Normalisation of free Dirac spinors: limits and scaling

Conventions and bilinears

Take ħ = c = 1, the metric (+, −, −, −) and the Dirac representation, with γ⁰ = diag(1, 1, −1, −1) and ū = u†γ⁰. A particle of mass m > 0 has four-momentum p^μ = (E, p), with E = √(|p|² + m²), and speed β = |p|/E. With orthonormal two-spinors χ₁, χ₂ and the Pauli matrices σ, the solutions of (γ^μ p_μ − m)u = 0 and (γ^μ p_μ + m)v = 0, written as (upper pair, lower pair), are

u_s(p) = √(E + m) (χ_s, σ·p χ_s/(E + m)),
v_s(p) = √(E + m) (σ·p χ_s/(E + m), χ_s).

Since (σ·p)² = E² − m², the two pairs have squared norms E + m and E − m. The Hermitian product adds them, and the Dirac product subtracts the lower from the upper:

u_r†u_s = v_r†v_s = 2E δ_rs,
ū_r u_s = 2m δ_rs,  v̄_r v_s = −2m δ_rs.  (1)

In a mixed product each pair contributes χ_r†σ·pχ_s, up to a sign. Inserting γ⁰ or reversing one momentum makes the two contributions cancel:

ū_r(p)v_s(p) = 0,  u_r†(p)v_s(−p) = 0.  (2)

At equal momenta they add, giving u_r†(p)v_s(p) = 2χ_r†σ·pχ_s. The second relation in (2) makes the modes orthogonal, because the mode v(−p)exp(+iEx⁰ + ip·x) has the same spatial wave vector as u(p)exp(−iEx⁰ + ip·x). Finally, σ_i(σ·p) + (σ·p)σ_i = 2p^i combines with (1) to give

ū_r γ^μ u_s = 2p^μ δ_rs.  (3)

Dimensions and box normalisation

A probability density ψ†ψ has mass dimension 3, so ψ has dimension 3/2, whereas (1) gives u dimension 1/2. For one particle in a periodic box of volume V, put ψ = N u exp(−ip_μx^μ). Then 2EVN² = 1, and

N = 1/√(2EV).

The dimensionless spinor w = u/√(2m) obeys w̄w = 1 and w†w = E/m, so it needs the factor √(m/(EV)). Both choices describe the same ψ, whose current, by (3), is p/(EV), of magnitude β/V. As m → 0 at fixed p ≠ 0, u stays finite and ūu vanishes, while w diverges as 1/√m.

For elastic scattering from a fixed centre, write the transition matrix element between box states as N²A. The amplitude A is independent of V and linear in the incoming spinor and in the adjoint of the outgoing one. The golden rule, with V|p|E dΩ/(2π)³ states per unit energy for each final spin, gives a rate. Division by the flux β/V gives the cross section

dσ_sc/dΩ = 2πN⁴|A|² · V|p|E/(2π)³ · V/β = |A|²/(16π²).

The volume cancels, and A has the dimension of a length. With w spinors the amplitude is A_w = A/(2m), and the same cross section reads m²|A_w|²/(4π²).

The flux factor

Let a target of mass M and four-momentum P^μ be at rest. Covariant normalisation assigns 2E projectiles and 2M targets to unit volume. The product of these densities and the relative speed is the flux factor

F = 2E · 2M · β = 4M|p| = 4√((p_μP^μ)² − m²M²).  (4)

The last form is Lorentz invariant and has mass dimension 2. Using w for the electron divides both F and the squared amplitude per incoming electron spinor by 2m, leaving their ratio unchanged.

Small and large kinetic energy

With T = E − m, define τ = T/m. The speed, the fraction f = (E − m)/(2E) of the probability in the lower pair of u, and the reduced flux factor are functions of τ:

β = √(τ(τ + 2))/(1 + τ),
f = τ/(2(1 + τ)),
F/(4Mm) = √(τ(τ + 2)).

Binomial expansion for τ ≪ 1 gives

β = √(2τ) [1 − 3τ/4 + O(τ²)],
f = (τ/2) [1 − τ + O(τ²)],
F/(4Mm) = √(2τ) [1 + τ/4 + O(τ²)].

Here u reduces to √(2m)(χ_s, 0) at leading order. Expansion in 1/τ for τ ≫ 1 gives

β = 1 − 1/(2τ²) + O(τ⁻³),
f = (1/2) [1 − 1/τ + O(τ⁻²)],
F/(4Mm) = τ [1 + 1/τ + O(τ⁻²)].

The two pairs now approach equal weight. The speed saturates, and F keeps growing through the density 2E.

Define a crossover as the point where the two leading forms meet. It lies at τ = 1/2 for β, at τ = 1 for f and at τ = 2 for F. For electrons these are kinetic energies of 255 keV, 511 keV and 1.02 MeV.

The reduced kinetic energy τ alone fixes β, f and F/(4Mm), whose closed forms are plotted on logarithmic axes with the three crossovers marked. At small τ, β and F/(4Mm) share the leading form √(2τ), which lies above the first and below the second. Beyond the crossovers β levels off at 1 and f at 1/2, while F/(4Mm) grows as τ.

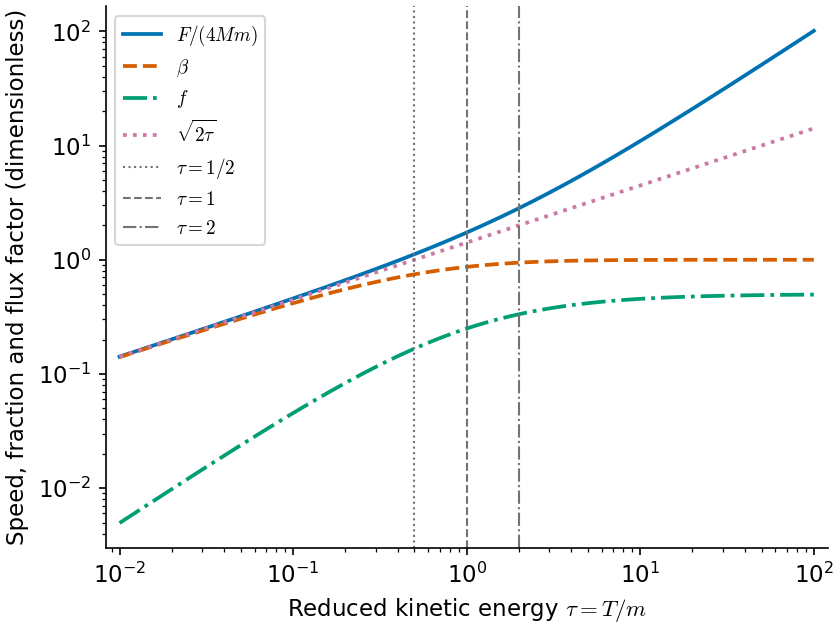

Heavy and light targets

The second dimensionless parameter is E/M. In the centre-of-momentum frame, (4) becomes F = 4p*W, where p* is the magnitude of either momentum and W² = M² + m² + 2ME. Hence p* = M|p|/W, with the limits

p* = |p| [1 − E/M + O(E²/M²)] for E ≪ M,
p* = √(ME/2) [1 − (M² + m²)/(4ME) + O(M²/E²)] for E ≫ M > m.

For m ≪ M the leading forms meet at E = M/2.

Electrons on a gold foil

Take T = 100 keV and treat each gold atom as a free target of mass 197 amu at rest. Then τ = 0.196, E = 611 keV and |p| = 335 keV, so u†u exceeds ūu by the factor E/m = 1.20. The beam lies below all three crossovers in τ, and the small-τ forms compare as follows.

Quantity | Closed form | Leading term | With first correction
β | 0.548 | 0.626 | 0.534
f | 0.0818 | 0.0978 | 0.0787
F/(4Mm) | 0.656 | 0.626 | 0.656

The flux factor is F = 0.246 GeV². The nonrelativistic forms overestimate β by 14% and underestimate F by 4.6%. The recoil parameter is E/M = 3.33 × 10⁻⁶, with its crossover at E = 91.8 GeV.

In ordinary units, a uniform beam of current I = 1 nA and area S = 10⁻⁸ cm² has particle flux I/(eS), where e is the elementary charge. Equating this to βc/V gives a volume per electron of V = 2.63 × 10⁻⁸ cm³. For a model foil, assume an atomic density n = 6 × 10²² cm⁻³ and a thickness d = 10 nm, with independent single scatterings and an undepleted beam. The nSd illuminated atoms then scatter at the total rate Lσ_sc, with luminosity

L = nSd · βc/V = (I/e)nd = 3.74 × 10²⁶ cm⁻² s⁻¹.

At fixed current, L is independent of the electron speed and of the spinor normalisation.